# Appendix: The compressibility sum rule on a single site

## General statement

Consider a spin-unpolarised uniform electron gas with density $n$, a neutralising background and zero temperature. The units are effective atomic units, $\hbar=m^*=e^2/(4\pi\varepsilon_0\varepsilon_r)=1$. Let $e_{xc}(n)$ be the exchange-correlation energy per electron and $f_{xc}(q)$ the static kernel, the Fourier transform of $\delta^2E_{xc}/\delta n\,\delta n'$.

A density wave $n+\delta\cos(\mathbf q\cdot\mathbf r)$ changes $E_{xc}$ per volume by $\tfrac14 f_{xc}(q)\,\delta^2$ to second order. The premise for $q\to0$ is that each region has the energy density $n e_{xc}(n)$ of the uniform gas at its local density. Averaging over one period then gives $\tfrac14 (n e_{xc})''\delta^2$, hence

$$f_{xc}(q\to0)=\frac{d^2(n e_{xc})}{dn^2}.$$

With total energy $e$ per electron, the pressure is $P=n^2e'$, and the compressibility $\kappa$ obeys $1/\kappa=n\,dP/dn=n^2(ne)''$. The kinetic part contributes $(n t_s)''=\pi^2/k_F$, where $k_F=(3\pi^2n)^{1/3}$. Relative to the non-interacting value $\kappa_0$,

$$\frac{\kappa_0}{\kappa}=1+\frac{k_F}{\pi^2}f_{xc}(0).$$

Dirac exchange, $e_x=-3k_F/(4\pi)$, gives $f_x(0)=-\pi/k_F^2$. With $f_{xc}=-(4\pi/q^2)G$, the exchange local field factor is $G_x=q^2/(4k_F^2)$ to leading order in $q$. Since $k_F=1/(\alpha r_s)$ with $\alpha=(4/9\pi)^{1/3}$, which is 0.521,

$$\left(\frac{\kappa_0}{\kappa}\right)_x=1-\frac{\alpha r_s}{\pi}.$$

Take as an example a model doped semiconductor with one isotropic valley, an assumed effective mass of 0.3 electron masses and an assumed relative permittivity of 12. At $r_s=$ 4.86 its density is 2.19 × 10¹⁷ cm⁻³. The exchange-only ratio is 0.194, and it changes sign at $r_s=$ 6.03.

## The model

The smallest interacting counterpart is one orbital with four states: empty, spin up, spin down and doubly occupied. Identical isolated sites of this kind form a lattice, at temperature $T$ and in contact with an electron reservoir. The orbital energy is zero and double occupation costs $U$. Define

$$x=\frac{U}{2k_BT},\qquad w=e^{-2x},\qquad z=e^{\mu/k_BT}.$$

Here $n$ is the mean number of electrons per site. The partition function is $Z=1+2z+wz^2$, so $n=(2z+2wz^2)/Z$. For $0<n<2$ the positive root is

$$z(n)=\frac{n-1+\sqrt{(1-n)^2+n(2-n)w}}{(2-n)w}.$$

The free energy per site at fixed density is $A(n)=k_BT\,[\,n\ln z-\ln Z\,]$, with $A'=\mu$. The Kohn–Sham site has $w=1$ and the same $n$ and $T$; its free energy is $A_s$, with $A_s'=\mu_s$. The Hartree energy is defined as $Un^2/2$, so

$$A_{xc}(n)=A(n)-A_s(n)-\tfrac12Un^2.$$

## Kernel from the response

A potential $v_i$ on site $i$ enters through $\mu-v_i$ and changes the density of that site alone. The response $\chi=\partial n_i/\partial v_i=-dn/d\mu$ is therefore the same for every lattice wave vector $q$, and the limit $q\to0$ is immediate. The kernel follows from $\chi_s^{-1}-\chi^{-1}=U+f_{xc}$.

At $n=1$, $z=e^x$ and the four weights are $1,e^x,e^x,1$. The variance of the electron number is $1/(1+e^x)$, so

$$\frac{d\mu}{dn}=k_BT(1+e^x),\qquad \frac{d\mu_s}{dn}=2k_BT,$$

$$f_{xc}=k_BT\,(e^x-1-2x).$$

Differentiating the closed form $A_{xc}(n)$ twice at $n=1$ gives the same expression. This is the sum rule, with free energy in place of energy.

For uncorrelated spins $\langle n_\uparrow n_\downarrow\rangle=n^2/4$, so the exchange energy is $Un^2/4-Un^2/2=-Un^2/4$. The kernel thus splits into

$$f_x=-k_BT\,x,\qquad f_c=k_BT\,(e^x-1-x).$$

## Numbers and comparison

As in the gas, a neutralising background removes the Hartree term from the compressibility. The factor $k_F/\pi^2=dn/d\mu_s$ of the gas becomes $1/(2k_BT)$:

$$\frac{\kappa_0}{\kappa}=1+\frac{f_{xc}}{2k_BT}=\frac{1+e^x}{2}-x,\qquad \left(\frac{\kappa_0}{\kappa}\right)_x=1-\frac x2.$$

Choosing $x=2\alpha r_s/\pi$ gives the site the exchange-only ratio of the gas. At $r_s=$ 4.86 this means $x=$ 1.61, and at 300 K it sets $U=$ 83.4 meV.

| Quantity at $n=1$ | Value (meV) |
|---|---|
| $d\mu/dn$ | 155 |
| $d\mu_s/dn$ | 51.7 |
| $f_{xc}$ from the response | 20.4 |
| $A_{xc}''$ from the closed form | 20.4 |
| $f_x$ | −41.7 |
| $f_c$ | 62.1 |

| Ratio $\kappa_0/\kappa$ | Value |
|---|---|
| Gas, exchange only | 0.194 |
| Site, exchange only | 0.194 |
| Site, exchange and correlation | 1.39 |

The exchange-only ratio of the site changes sign at $x=2$. The full ratio has its minimum at $x=\ln2$, where it equals $\tfrac32-\ln2>0$, so it stays positive for all $x$. A sign change of the exchange-only compressibility therefore does not by itself imply one of the full compressibility: the sum rule requires the second derivative of the complete exchange-correlation energy.

The plot below shows both ratios of the site against $x$ at $n=1$, with the value $x=$ 1.61 of the tables marked. The curves leave $x=0$ with the same slope and then separate: the exchange-only ratio falls in a straight line through zero, while the full ratio passes its positive minimum and rises.

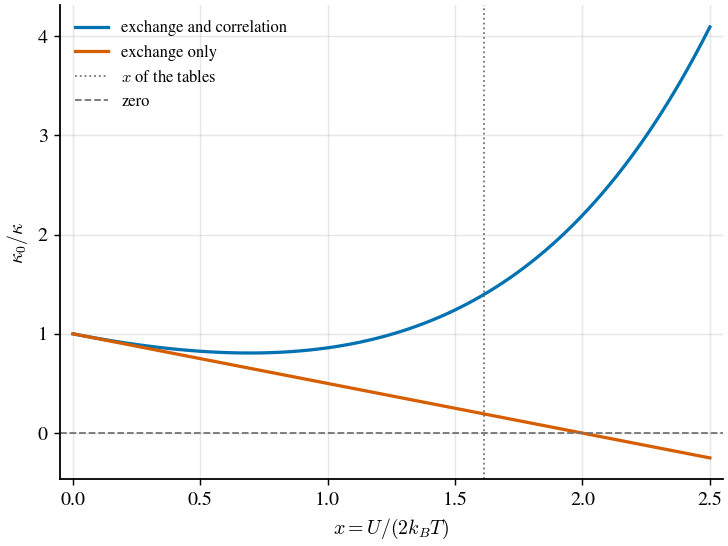

